# Gallium carried over into InAlN: depth profile and its response to growth conditions

## Statement

An InAlN barrier is grown directly on a GaN channel. The gallium supply is shut at the interface, but wall deposits continue to release gallium into the gas.

**Conventions.** Time $t$ and height $z$ start at zero when indium and aluminium are switched on, and $z$ points into the barrier. All supplies are expressed as film thickness per time. $R$ is the joint rate of indium and aluminium, and $Q e^{-t/s}$ is the rate of gallium. The fraction $y$ is the share of gallium among the group-III atoms.

**Premises.**

- Every group-III atom adds the same volume to the film.
- $R$, $Q$ and $s$ are positive and constant during growth.
- The released gallium enters the film at once and stays at the height where it was built in.

The profile in terms of time is

$$
y=\frac{Qe^{-t/s}}{R+Qe^{-t/s}},\qquad z=Rt+Qs\left(1-e^{-t/s}\right). \tag{1}
$$

With $r=Q/R$ and $\lambda=Rs$, time can be eliminated:

$$
y(z)=\frac{u}{1+u},\qquad u(z)=W\!\left(r\,e^{\,r-z/\lambda}\right), \tag{2}
$$

where $W$ is the positive solution of $We^{W}=x$ for positive $x$. The gallium contained in a barrier of thickness $H$, expressed as a thickness, is

$$
G(H)=\int_0^H y\,dz=\lambda\,[\,r-u(H)\,], \tag{3}
$$

which tends to the total dose $Qs$ for large $H$. The slope of the profile is

$$
\frac{dy}{dz}=-\frac{y(1-y)^2}{\lambda}. \tag{4}
$$

For $Q\ll R$ the profile becomes $y\approx (Q/R)\,e^{-z/(Rs)}$, with decay length $Rs$.

The relative response of $y$ at fixed height to a small relative change of one parameter is

$$
\begin{aligned}
\frac{\partial\ln y}{\partial\ln Q}&=(1-y)^2(1+r),\\
\frac{\partial\ln y}{\partial\ln s}&=(1-y)^2\,\frac{z}{\lambda},\\
\frac{\partial\ln y}{\partial\ln R}&=(1-y)^2\left(\frac{z}{\lambda}-1-r\right).
\end{aligned} \tag{5}
$$

More release and slower decay therefore raise $y$ at every $z>0$. To first order, a slightly faster supply of indium and aluminium lowers $y$ below the height $(R+Q)s$ and raises it above.

## Proof

**Profile.** By the first premise, the film grows at the rate $dz/dt=R+Qe^{-t/s}$, and gallium accounts for the share $y$ of this rate. Integration from $t=0$ gives (1).

Set $u=y/(1-y)$. Then (1) gives $u=re^{-t/s}$, so $t=s\ln(r/u)$. Inserting this into the height and dividing by $\lambda$ yields

$$
\frac{z}{\lambda}=\ln\frac{r}{u}+r-u. \tag{6}
$$

Exponentiation gives $ue^{u}=re^{\,r-z/\lambda}$. Since $ue^u$ rises from zero without bound for $u>0$, there is one positive solution, which is (2).

**Content.** From $y\,dz=Qe^{-t/s}\,dt$ it follows that the content at time $t$ is $Qs(1-e^{-t/s})=\lambda(r-u)$. This is (3). As $t\to\infty$, $u\to0$ and the content tends to $\lambda r=Qs$, whatever the ratio $Q/R$.

**Slope and dilute limit.** Differentiating (6) gives $du/dz=-u/[\lambda(1+u)]$. With $dy/du=1/(1+u)^2$ and $1-y=1/(1+u)$, (4) follows. For $r\to0$ at fixed $z/\lambda$, the argument of $W$ tends to zero, where $W(x)/x\to1$. Hence $y/r\to e^{-z/\lambda}$.

**Responses.** At fixed $z$, the differential of (6) is

$$
(1+u)\,d\ln u=(1+r)\,d\ln r+\frac{z}{\lambda}\,d\ln\lambda .
$$

Here $d\ln r=d\ln Q-d\ln R$ and $d\ln\lambda=d\ln R+d\ln s$. Since $d\ln y=d\ln u/(1+u)$, the three lines of (5) follow.

## Question

A barrier of 10 nm is grown with the assumed model parameters $R=$ 0.05 nm/s, $Q=$ 0.02 nm/s and $s=$ 40 s. How do the fraction at the interface, the fraction at $z=$ 5 nm and the gallium content respond to each of the following changes, made one at a time?

- **A.** The release amplitude $Q$ is halved.
- **B.** The rate $R$ is doubled, with $Q$ and $s$ unchanged.
- **C.** The decay time $s$ is halved, with $Q$ unchanged.
- **D.** A pause of 60 s is inserted before indium and aluminium are switched on. The release decays as before, and the gallium released in the pause grows as GaN on the channel.
- **E.** The barrier is stopped at 5 nm.

## Answer by reasoning

**A. Less release.** Less gallium arrives at every time, so $y$ falls throughout. At the interface the total growth rate falls too, so $y(0)=Q/(R+Q)$ keeps more than half its value. Higher up, a second effect acts: the film has gained less thickness from gallium, so a given height is reached later, when the release has decayed further. For $z\gg\lambda$, where $u$ approaches the argument of $W$ in (2), the fraction falls to $\tfrac12e^{-Q/(2R)}$ of its old value, which is less than half.

**B. Faster indium and aluminium.** Two effects compete. The same gallium flux is diluted more strongly, but each height is reached earlier, when the flux is larger. At $z=0$ dilution acts alone and $y$ falls. Far up, early arrival wins and $y$ rises.

For a change from $R$ to $kR$ with $k>1$, the old and new profiles cross where both have the same $u$. Equation (6) for the two cases reads

$$
\frac{z}{\lambda}=\ln\frac{r}{u}+r-u,\qquad
\frac{z}{k\lambda}=\ln\frac{r}{ku}+\frac{r}{k}-u .
$$

Subtraction removes $u$ and leaves

$$
z_c=Qs+Rs\,\frac{k\ln k}{k-1}. \tag{7}
$$

The total dose $Qs$ is unchanged. The barrier is completed sooner, however, so more of the dose is still unreleased at that moment and the content $G(H)$ falls.

**C. Faster decay.** The interface value does not contain $s$ and stays fixed. In (2), $s$ enters through $z/(Rs)$ alone, so halving it compresses the profile by a factor of two: $y_{\rm new}(z)=y_{\rm old}(2z)$. The fraction falls at every $z>0$. The content becomes $\tfrac12G_{\rm old}(2H)$, which is larger than $\tfrac12G_{\rm old}(H)$.

**D. Pause.** After a pause $p$, the barrier starts with the amplitude $Qe^{-p/s}$. Equation (4) fixes the slope by the local value of $y$, so the new profile is the old one with its lowest part removed:

$$
y_{\rm new}(z)=y_{\rm old}(z+z_p),\qquad z_p=Rp+Qs\left(1-e^{-p/s}\right). \tag{8}
$$

The fraction falls everywhere in the barrier. The gallium released in the pause lengthens the channel by $Qs(1-e^{-p/s})$.

**E. Thinner barrier.** Later growth does not alter layers already built, so the profile up to the new surface is unchanged. The content falls by the gallium in the omitted upper half. The mean fraction $G/H$ rises, because the omitted half is poorer in gallium than the remaining one. It rises by less than a factor of two, because the omitted half contains some gallium.

## Answer by calculation

The starting case has $r=$ 0.400 and $\lambda=$ 2 nm. The total dose is 0.800 nm. By (4), the local decay length $\lambda/(1-y)^2$ at the interface is 3.92 nm, longer than $\lambda$ because gallium itself contributes to the growth.

The changes enter (2) and (3) as follows: A replaces $r$ by $r/2$; B replaces $r$ by $r/2$ and $\lambda$ by $2\lambda$; C replaces $\lambda$ by $\lambda/2$; D replaces $r$ by $re^{-p/s}$; E replaces $H$ by $H/2$.

Compared with the starting profile, only that of B is higher anywhere in the barrier, namely above the crossing at $z_c$, while those of A, C and D are lower at every $z>0$. The curves show $y(z)$ from (2) with $R=$ 0.05 nm/s, $Q=$ 0.02 nm/s and $s=$ 40 s, apart from the one parameter changed in each of A, B and C, and with a pause of 60 s in D.

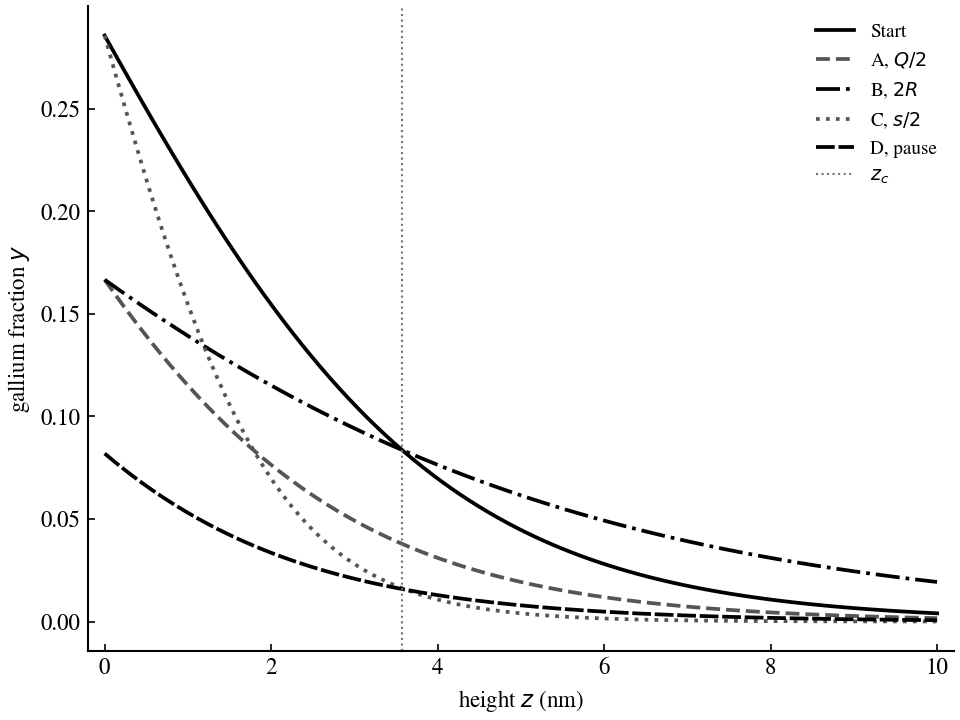

| Case | $y(0)$ | $y$ at 5 nm | Content $G$ (nm) | Mean fraction |
|---|---|---|---|---|
| Start | 0.286 | 0.0447 | 0.792 | 0.0792 |
| A: $Q/2$ | 0.167 | 0.0193 | 0.397 | 0.0397 |
| B: $2R$ | 0.167 | 0.0615 | 0.721 | 0.0721 |
| C: $s/2$ | 0.286 | 0.00399 | 0.400 | 0.0400 |
| D: pause | 0.0819 | 0.00788 | 0.177 | 0.0177 |
| E: $H/2$ | 0.286 | 0.0447 | 0.707 | 0.141 |

**A.** The interface fraction falls to 0.583 of its starting value, and the fraction at 5 nm falls to 0.432. The two ratios lie on opposite sides of one half, as reasoned. The limit far from the interface is 0.409.

**B.** The interface fraction is the same as in A, since both changes halve $Q/R$. The fraction at 5 nm, however, rises by a factor of 1.38. Equation (7) with $k=2$ places the crossing at 3.57 nm, inside the barrier. The growth time $s\ln[r/u(H)]$ falls from 184 s to 92.8 s, and the content falls to 0.911 of its starting value. The difference is the gallium released between these two completion times.

**C.** The fraction at 5 nm falls to 0.0893 of its starting value, and the content to 0.505.

**D.** The removed part of the profile has the height $z_p=$ 3.62 nm. The interface fraction falls to 0.287 of its starting value and the content to 0.224, the smallest content in the table. The channel grows by 0.621 nm.

**E.** The content falls to 0.892 of its starting value, while the mean fraction rises by a factor of 1.78.

**Pause for a chosen interface fraction.** Setting $re^{-p/s}=y_*/(1-y_*)$ gives

$$
p=s\ln\frac{Q(1-y_*)}{R\,y_*},
$$

for $y_*$ below the starting value $Q/(R+Q)$. With $y_*=$ 0.01, the model requires a pause of 147 s.